Dear colleague,

For a silicon nMOS transistor in saturation, each ampere of drain current buys at most $e/(nk_BT)$ of gate transconductance. The full relation, which I derive below in two ways, is

$$
\frac{g_{ms}U_T}{I_D}=\frac{n\,g_mU_T}{I_D}=\frac{1}{1+q_s}=\frac{2}{1+\sqrt{1+4\,IC}},\qquad IC=\frac{I_D}{I_0},\qquad I_0=2n\mu C_{ox}\frac{W}{L}U_T^2 .
$$

Here $U_T=k_BT/e$, with $e>0$ the elementary charge, $\mu$ is the electron mobility, $C_{ox}$ the oxide capacitance per area, $W$ and $L$ the channel width and length, and $q_s$ the scaled inversion charge at the source end.

## Conventions and the common charge model

All voltages are referred to the body. The current $I_D$ is positive into the drain, and $x$ runs from the source at $0$ to the drain at $L$. The transconductances are

$$
g_m=\frac{\partial I_D}{\partial V_G}\bigg|_{V_S,V_D},\qquad g_{ms}=-\frac{\partial I_D}{\partial V_S}\bigg|_{V_G,V_D}.
$$

Let $Q>0$ be the magnitude of the inversion charge per area and $\psi$ the surface potential. The depletion charge is taken as linear in $\psi$, with a constant capacitance $C_d$ per area. Gauss's law then gives

$$
Q=nC_{ox}(\psi_P-\psi),\qquad n=1+\frac{C_d}{C_{ox}},\qquad \frac{d\psi_P}{dV_G}=\frac1n ,
$$

where $\psi_P$ is the surface potential at which this linear law gives zero inversion charge. The scaled charge is $q=Q/(2nC_{ox}U_T)$, with the values $q_s$ at the source end and $q_d$ at the drain end. Saturation means the limit $q_d\to0$.

Electrons obey Boltzmann statistics. With $V$ the electron quasi-Fermi potential, measured so that $V=V_S$ at the source and $V=V_D$ at the drain,

$$
Q=Q_0\,e^{(\psi-V)/U_T},
$$

with $Q_0$ constant.

## First derivation: integrate over the quasi-Fermi potential

The gradient of the quasi-Fermi potential drives the whole current, $I_D=\mu WQ\,dV/dx$. The current is the same at every $x$, and at fixed gate voltage $Q$ depends on position through $V$ alone. Integration along the channel gives

$$
I_D=\mu\frac WL\int_{V_S}^{V_D}Q(V)\,dV .
$$

**Source transconductance.** The derivative with respect to the lower limit is

$$
g_{ms}=\mu\frac WL\,Q(V_S)=\frac{I_0}{U_T}\,q_s .
$$

**Charge and voltage.** Insert $\psi=\psi_P-2U_Tq$ into the Boltzmann relation and take the logarithm:

$$
2q+\ln q=\frac{V_P-V}{U_T},\qquad V_P=\psi_P+U_T\ln\frac{Q_0}{2nC_{ox}U_T}.
$$

Thus $dV=-U_T(2+1/q)\,dq$ at fixed $V_G$.

**Current.** Change the integration variable from $V$ to $q$. In saturation,

$$
I_D=I_0\int_0^{q_s}q\left(2+\frac1q\right)dq=I_0\,(q_s^2+q_s).
$$

Division gives

$$
\frac{g_{ms}U_T}{I_D}=\frac{q_s}{q_s^2+q_s}=\frac1{1+q_s}.
$$

**From source to gate.** The charge $q_s$ depends on the voltages through $V_P-V_S$ alone, and so does the saturation current. Hence $\partial I_D/\partial V_P=-\partial I_D/\partial V_S=g_{ms}$. Since $dV_P/dV_G=1/n$, it follows that $g_m=g_{ms}/n$.

**From charge to current.** The positive root of $q_s^2+q_s=IC$ is $q_s=(\sqrt{1+4\,IC}-1)/2$. Therefore $1+q_s=(1+\sqrt{1+4\,IC})/2$, which completes the relation.

## Second derivation: drift, diffusion and a capacitive divider

This route treats the two transport mechanisms separately and finds the response to the gate directly. The Einstein relation $D=\mu U_T$ gives

$$
I_D=\mu W\left(Q\frac{d\psi}{dx}-U_T\frac{dQ}{dx}\right).
$$

At fixed $V_G$ the linear charge law gives $d\psi/dx=-2U_T\,dq/dx$. Hence

$$
I_D=-I_0L\,(2q+1)\frac{dq}{dx}.
$$

The term $2q$ is drift and the term $1$ is diffusion. Integration from source to drain gives

$$
I_D=I_0\left[(q_s^2+q_s)-(q_d^2+q_d)\right].
$$

**Gate step.** Raise $V_G$ by $\delta V_G$ at fixed $V_S$ and $V_D$. At the source end, equilibrium with the contact gives $\delta Q_s=(Q_s/U_T)\,\delta\psi_s$, so the inversion layer acts as a capacitance $Q_s/U_T=2nC_{ox}q_s$. Charge balance reads

$$
C_{ox}(\delta V_G-\delta\psi_s)=C_d\,\delta\psi_s+2nC_{ox}q_s\,\delta\psi_s .
$$

Its solution and the resulting change of scaled charge are

$$
\delta\psi_s=\frac{\delta V_G}{n(1+2q_s)},\qquad \delta q_s=\frac{q_s}{1+2q_s}\,\frac{\delta V_G}{nU_T}.
$$

The same balance holds at the drain end with $q_d$ in place of $q_s$. The current changes by $I_0[(1+2q_s)\delta q_s-(1+2q_d)\delta q_d]$, and the factors $1+2q$ cancel:

$$
g_m=\frac{I_0}{nU_T}(q_s-q_d).
$$

Divide by the current and cancel the common factor $q_s-q_d$:

$$
\frac{n\,g_mU_T}{I_D}=\frac{1}{1+q_s+q_d}.
$$

In saturation $q_d\to0$, and the right side becomes $1/(1+q_s)$. For $V_D>V_S$ outside saturation, $q_d>0$ lowers the efficiency at a given $q_s$.

**Source step.** Now change $V_S$ at fixed $V_G$ and $V_D$. The charge law gives $\delta\psi_s=-2U_T\delta q_s$, and the contact gives $\delta q_s=q_s(\delta\psi_s-\delta V_S)/U_T$. Together,

$$
\delta q_s=-\frac{q_s}{1+2q_s}\,\frac{\delta V_S}{U_T},\qquad g_{ms}=\frac{I_0q_s}{U_T}.
$$

This is $n$ times the saturated $g_m$. The quadratic $IC=q_s^2+q_s$ again turns $1/(1+q_s)$ into the form with the square root.

## The bound and the strong-inversion limit

For any positive current $q_s>0$, so

$$
\frac{g_m}{I_D}<\frac{1}{nU_T}=\frac{e}{nk_BT}.
$$

The ratio approaches the bound as $IC\to0$ and falls steadily as $IC$ grows.

Define the threshold voltage $V_{T0}$ by $V_P=(V_G-V_{T0})/n$ and the overdrive by $V_{ov}=V_G-V_{T0}-nV_S$. Then $V_{ov}=nU_T(2q_s+\ln q_s)$, and

$$
\frac{g_m}{I_D}V_{ov}=\frac{2q_s+\ln q_s}{1+q_s}=2+\frac{\ln q_s-2}{1+q_s}.
$$

The last term vanishes as $q_s\to\infty$, which leaves $g_m/I_D\to2/V_{ov}$.

## Numbers for a model transistor

Take a model Si nMOS at 77 K with assumed parameters $n=$ 1.3, $\mu=$ 0.1 m² V⁻¹ s⁻¹, $C_{ox}=$ 0.005 F m⁻² and $W/L=$ 10. Then $U_T=$ 6.64 mV and $I_0=$ 0.572 µA. The bound is 116 V⁻¹. In saturation the model gives:

| $IC$ | $I_D$ (µA) | $V_{ov}$ (mV) | $g_m/I_D$ (V⁻¹) |
|---|---|---|---|
| 0.01 | 0.00572 | −39.6 | 115 |
| 0.1 | 0.0572 | −19.0 | 106 |
| 1 | 0.572 | 6.51 | 71.6 |
| 10 | 5.72 | 55.2 | 31.3 |
| 100 | 57.2 | 184 | 11.0 |

In the last row the product $(g_m/I_D)V_{ov}$ is 2.02, to be compared with its limit 2.

Around what current does the gate efficiency pass from its bound to the strong-inversion limit? The plot shows the saturated $g_m/I_D$ against $IC$ at 77 K and $n=$ 1.3, together with the bound and the large-$IC$ form $1/(nU_T\sqrt{IC})$ of the relation. The two limits cross at $IC=1$, where the full curve bends smoothly from one to the other and lies at 62 % of the bound.

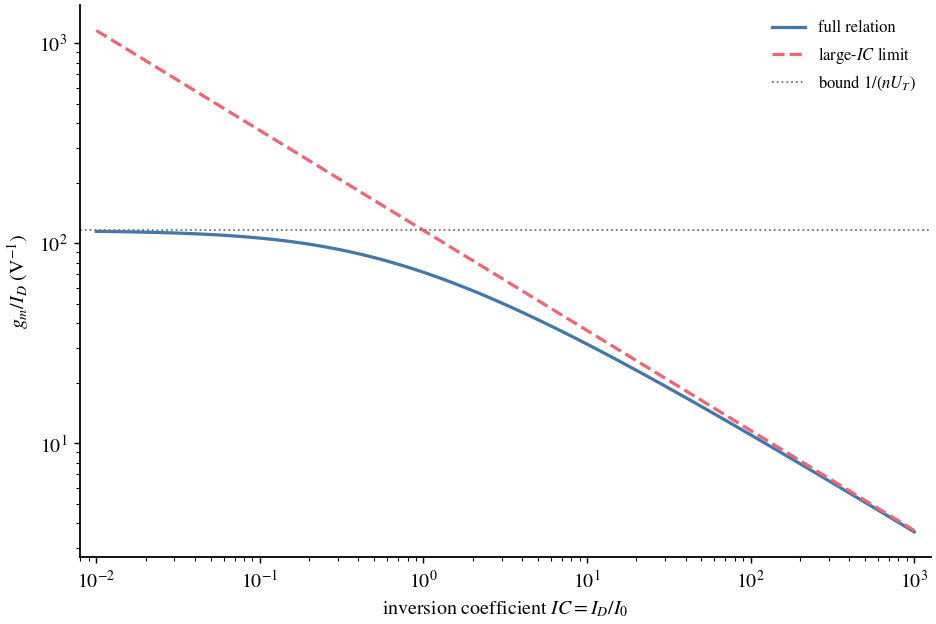

The relation can also be read backwards. With $\eta=nU_Tg_m/I_D$, we have $q_s=1/\eta-1$ and

$$
IC=\frac{1-\eta}{\eta^2}.
$$

Suppose a made-up reading at 77 K is $g_m/I_D=$ 100 V⁻¹. The bound alone requires $n<$ 1.51. With the assumed $n$ above, the reading corresponds to $\eta=$ 0.863 and $IC=$ 0.185.

## What each route assumes

Both routes use:

- a depletion charge linear in $\psi$, so that $n$ is constant;
- Boltzmann statistics with constant $Q_0$;
- constant mobility and fixed channel length;
- a gradual channel, in which the local charge follows from the vertical charge balance;
- one steady current along the channel, without leakage or series resistance.

**The first route** assumes a quasi-Fermi potential along the entire channel and a charge that depends on $V_P-V$ alone. It obtains $g_{ms}$ from a limit of integration, before the linear charge law is used. The step to $g_m$ needs saturation and $dV_P/dV_G=1/n$.

**The second route** assumes drift and diffusion linked by $D=\mu U_T$. It applies the Boltzmann relation at the two channel ends, where the electrons are in equilibrium with the contacts. It finds $g_m$ from charge balance without passing through $g_{ms}$, and it sets $q_d\to0$ at the last step.

The two routes therefore check each other's transport and small-signal algebra. The charge model is common to both, so their agreement does not test it.